\section*{Alpha transmission through an overlayer for a given surface flux}

An alpha particle that enters a flat layer at a slant has a longer path to the far side than one that enters head-on. With one energy, and hence one range, the direction alone decides whether it gets through. The transmitted fraction therefore follows from a count of directions. At each \textbf{Predict} prompt, stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The overlayer is flat and homogeneous, has thickness $t$, and extends without limit sideways. Alphas enter through its entrance face and may leave through its exit face, where the chip lies.
\item The arrival of alphas is steady in time and the same at every point of the entrance face.
\item All alphas enter with the same energy. Each moves in a straight line and stops after a path length $R$ in the layer material. This $R$ is the range.
\item The angle $\theta$ is measured from the layer normal that points towards the chip, and $\mu=\cos\theta$. Entering alphas have $0<\mu\le 1$, with $\mu=1$ for normal incidence.
\item The surface flux $\Phi$ means the one-sided current: the number of alphas that cross unit area of the entrance face towards the chip per unit time.
\end{itemize}

Let $J(\mu)\,d\mu$ be the part of this current with direction cosines between $\mu$ and $\mu+d\mu$. The angular premise is a power law,
\begin{equation}
J(\mu)=C\mu^n,\qquad n>-1 .
\label{eq:power}
\end{equation}

\textbf{Predict.} What fixes the constant $C$?

The parts must add up to the given surface flux:
\begin{equation}
\Phi=\int_0^1 C\mu^n\,d\mu=\frac{C}{n+1}.
\end{equation}
The condition $n>-1$ makes this integral finite. Hence $C=(n+1)\Phi$, and
\begin{equation}
J(\mu)=(n+1)\,\Phi\,\mu^n .
\label{eq:norm}
\end{equation}

\subsection*{2. Which directions get through?}

\textbf{Predict.} An alpha enters with direction cosine $\mu$. How long is its straight path to the exit face?

A path of length $\ell$ advances by $\ell\mu$ along the normal. Reaching the exit face requires $\ell\mu=t$, so
\begin{equation}
\ell=\frac{t}{\mu}.
\end{equation}
The alpha reaches the exit face if this path does not exceed its range:
\begin{equation}
\frac{t}{\mu}\le R
\quad\Longleftrightarrow\quad
\mu\ge\frac{t}{R}.
\label{eq:cut}
\end{equation}
Multiplication by $\mu/R$ preserves the inequality because both quantities are positive. Define
\begin{equation}
\tau=\frac{t}{R},\qquad \theta_c=\arccos\tau\quad(0\le\tau\le1).
\end{equation}
Alphas inside the cone $\theta\le\theta_c$ cross; those outside it stop in the layer. An alpha at $\theta=\theta_c$ arrives with no range left. This single direction contributes nothing to the integral over $\mu$, so counting it as transmitted or as stopped gives the same fraction.

If $t>R$, condition \eqref{eq:cut} would require $\mu>1$. No direction satisfies it, and the transmission is zero.

\subsection*{3. Add up the surviving current}

A slanted alpha leaves the layer at a point displaced sideways from its point of entry. Does this displacement change the current per unit area?

For a fixed direction, every track is displaced by the same vector. The tracks that leave through a patch of the exit face therefore entered through a patch of equal area. Since the entering current is the same everywhere, the current per unit area in each surviving direction is unchanged.

\textbf{Predict.} Which limits belong on the integral for the transmitted current $\Phi_t$?

The lower limit is the cut-off $\tau$, and the upper limit is normal incidence:
\begin{equation}
\Phi_t=\int_\tau^1 (n+1)\Phi\,\mu^n\,d\mu
=\Phi\left[\mu^{n+1}\right]_\tau^1
=\Phi\left(1-\tau^{n+1}\right).
\end{equation}
Division by $\Phi$ gives the transmitted fraction,
\begin{equation}
\boxed{T_n=\frac{\Phi_t}{\Phi}=1-\left(\frac{t}{R}\right)^{n+1},\qquad 0\le t\le R.}
\label{eq:main}
\end{equation}

At $t=0$ the fraction is one, and at $t=R$ it is zero. For $0<\tau<1$, a larger $n$ makes $\tau^{n+1}$ smaller and $T_n$ larger. This agrees with the premise: a larger $n$ shifts the current towards the normal, where the path is shortest.

\subsection*{4. A second route: where do the alphas stop?}

Imagine the layer extended to a thickness of at least $R$, so that every alpha stops inside it.

\textbf{Predict.} At what depth $z$ does an alpha with direction cosine $\mu$ stop?

It travels a path $R$ and advances by $z=R\mu$. Thus $\mu=z/R$ and $d\mu=dz/R$. Let $p(z)\,dz$ be the fraction that stops between $z$ and $z+dz$. From \eqref{eq:norm},
\begin{equation}
p(z)=(n+1)\left(\frac zR\right)^n\frac1R
=\frac{(n+1)z^n}{R^{n+1}},\qquad 0<z<R .
\label{eq:stop}
\end{equation}
The alphas that cross a layer of thickness $t$ are those whose stopping depth in the extended layer exceeds $t$:
\begin{equation}
T_n=\int_t^R p(z)\,dz
=1-\left(\frac tR\right)^{n+1}.
\end{equation}
This reproduces \eqref{eq:main}. The mean stopping depth follows from the same density:
\begin{equation}
\langle z\rangle=\int_0^R z\,p(z)\,dz=\frac{n+1}{n+2}\,R .
\end{equation}
For $n=0$ the stops are spread uniformly over depth, with mean $R/2$. For $n=1$ their density grows in proportion to depth, and the mean is $2R/3$.

\subsection*{5. Which source gives $n=0$?}

Take a thin sheet of emitters lying on the entrance face. It emits $\sigma$ alphas per unit sheet area and unit time, isotropically over the full solid angle $4\pi$. Energy loss within the sheet is neglected as a premise of this model.

\textbf{Predict.} Does the current per unit $\mu$ contain a factor $\mu$?

The emission rate is already stated per unit area of the sheet. Every alpha emitted towards the chip crosses the entrance face once, whatever its angle. No projection factor enters. The solid angle between $\mu$ and $\mu+d\mu$, integrated over azimuth, is $2\pi\,d\mu$, so
\begin{equation}
J(\mu)\,d\mu=\sigma\,\frac{2\pi\,d\mu}{4\pi}=\frac{\sigma}{2}\,d\mu .
\end{equation}
This is the case $n=0$, with $\Phi=\sigma/2$: half of the emission goes towards the chip. Equation \eqref{eq:main} becomes
\begin{equation}
T_0=1-\frac tR .
\label{eq:t0}
\end{equation}

\subsection*{6. Which current gives $n=1$?}

Now let the alphas arrive with an intensity $I$ that is the same for all directions towards the chip. Intensity means the number per unit time, per unit solid angle and per unit area \emph{perpendicular to the direction of motion}.

\textbf{Predict.} What changes when we count per unit area of the entrance face instead?

A face element of area $dA$ presents the projected area $\mu\,dA$ to alphas with direction cosine $\mu$. The current per unit face area is therefore
\begin{equation}
J(\mu)\,d\mu=I\mu\,2\pi\,d\mu .
\end{equation}
This is the cosine law, $n=1$. Its total is
\begin{equation}
\Phi=2\pi I\int_0^1\mu\,d\mu=\pi I,
\end{equation}
and \eqref{eq:main} gives
\begin{equation}
T_1=1-\left(\frac tR\right)^2 .
\label{eq:t1}
\end{equation}

The word ``isotropic'' thus has two meanings here. An isotropically emitting thin sheet gives a current that is uniform in $\mu$. An isotropic intensity gives a current proportional to $\mu$. Using \eqref{eq:t0} for the second case would underestimate the transmitted fraction by
\begin{equation}
T_1-T_0=\tau-\tau^2=\tau(1-\tau),
\end{equation}
which is positive for $0<\tau<1$.

\subsection*{7. Does a cosine law suffice?}

The result also needs a single energy. A thick source shows why. Let a homogeneous source fill the space above the entrance face to a height of at least $R_s$, the range of a freshly emitted alpha in the source material. It emits $q$ alphas per unit volume and unit time, isotropically and with one initial energy. Let $R$ now denote the range in the overlayer at that initial energy.

An alpha born at height $z$ above the face travels a path $s=z/\mu$ through the source. At fixed $\mu$, $dz=\mu\,ds$. The fraction of emission directions in $d\mu$ is $d\mu/2$, so the current at the face is
\begin{equation}
q\,dz\,\frac{d\mu}{2}=\frac q2\,\mu\,ds\,d\mu,
\qquad 0<s<R_s .
\label{eq:thick}
\end{equation}
Integration over $s$ leaves a current proportional to $\mu$, which is a cosine law. Its total is
\begin{equation}
\Phi=\frac q2\,R_s\int_0^1\mu\,d\mu=\frac{qR_s}{4}.
\end{equation}

\textbf{Predict.} Will the transmission equal $T_1$?

The alphas have lost different energies in the source. Assume that the ratio of the stopping powers of source and overlayer does not depend on energy. Equal energy losses then correspond to path lengths in a fixed ratio, and this ratio is $R/R_s$. A path $s$ in the source uses up the length $sR/R_s$ of overlayer range, so the remaining range is $wR$ with
\begin{equation}
w=1-\frac{s}{R_s}.
\end{equation}
By \eqref{eq:thick}, $s$ is uniformly distributed at each $\mu$. Hence $w$ is uniform between 0 and 1, and the normalised distribution in $\mu$ and $w$ is $2\mu\,d\mu\,dw$.

Crossing requires $t/\mu\le wR$, or $w\ge\tau/\mu$. For $\mu\ge\tau$, the fraction of $w$ values that qualify is $1-\tau/\mu$. Thus
\begin{align}
T_{\mathrm{thick}}
&=\int_\tau^1 2\mu\left(1-\frac{\tau}{\mu}\right)d\mu
=\int_\tau^1 2(\mu-\tau)\,d\mu \nonumber\\
&=\left[(\mu-\tau)^2\right]_\tau^1=(1-\tau)^2 .
\label{eq:tthick}
\end{align}
For $0<\tau<1$ we have $(1-\tau)^2<1-\tau<1-\tau^2$. At equal surface flux, the thick source therefore transmits less than either monoenergetic current, although its angular law is the cosine law.

\subsection*{8. Turn the result round}

\textbf{Predict.} Which thickness lets through a chosen fraction $T$ of a monoenergetic current?

From \eqref{eq:main}, $(t/R)^{n+1}=1-T$. Both sides are non-negative, so the positive root gives
\begin{equation}
t=R\,(1-T)^{1/(n+1)},\qquad 0\le T\le1 .
\end{equation}
To halve the current, the layer needs the thickness $R/2$ for $n=0$ and $R/\sqrt2$ for $n=1$. The same range and the same target lead to different thicknesses because the angular laws differ.

\subsection*{9. Numerical illustration: a model polyimide overlayer}

Alphas of 8.8 MeV meet a model polyimide layer of thickness $t=20$ micrometres. Their range in it is assumed to be $R=60$ micrometres. The energy enters the result through this range. The prescribed surface flux is $\Phi=2\ \mathrm{m^{-2}\,s^{-1}}$ in each case.

\textbf{Predict.} Before computing, rank the thin isotropic sheet, the monoenergetic cosine-law current and the thick source by transmission.

Since $t<R$, the formulas apply with
\begin{equation}
\tau=\frac{20}{60}=0.333,
\qquad
\theta_c=\arccos\tau=70.5^\circ .
\end{equation}
For the two monoenergetic currents, alphas within this angle of the normal cross the layer. For the thick source, the angle applies to alphas that have lost no energy before entry. The transmitted fractions and currents are:

\begin{center}
\begin{tabular}{llll}
Surface current & Formula & Fraction & $\Phi_t$ ($\mathrm{m^{-2}\,s^{-1}}$)\\
\hline
Thin isotropic sheet & $1-\tau$ & $0.667$ & $1.33$\\
Cosine law, one energy & $1-\tau^2$ & $0.889$ & $1.78$\\
Thick source & $(1-\tau)^2$ & $0.444$ & $0.889$
\end{tabular}
\end{center}

In the thick-source row, the stated energy is the energy at emission. The cosine-law current with one energy ranks first, the thin sheet second and the thick source third, as the inequality in Section 7 requires. These values belong to the model with the assumed range.

The layer thickness $t$ is varied from zero to $R$ in the plot of the three transmitted fractions, with the range held at $R=60$ micrometres; the vertical line marks the model layer of 20 micrometres. The curves meet only at the two ends, and between them the ranking stays the same. With increasing thickness, the thick-source curve falls steeply at first and then flattens, whereas the curve for the cosine law with one energy starts flat and steepens towards $t=R$.

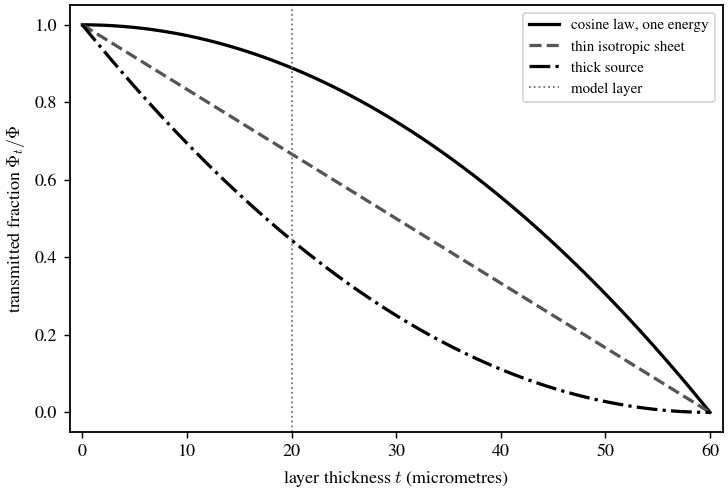

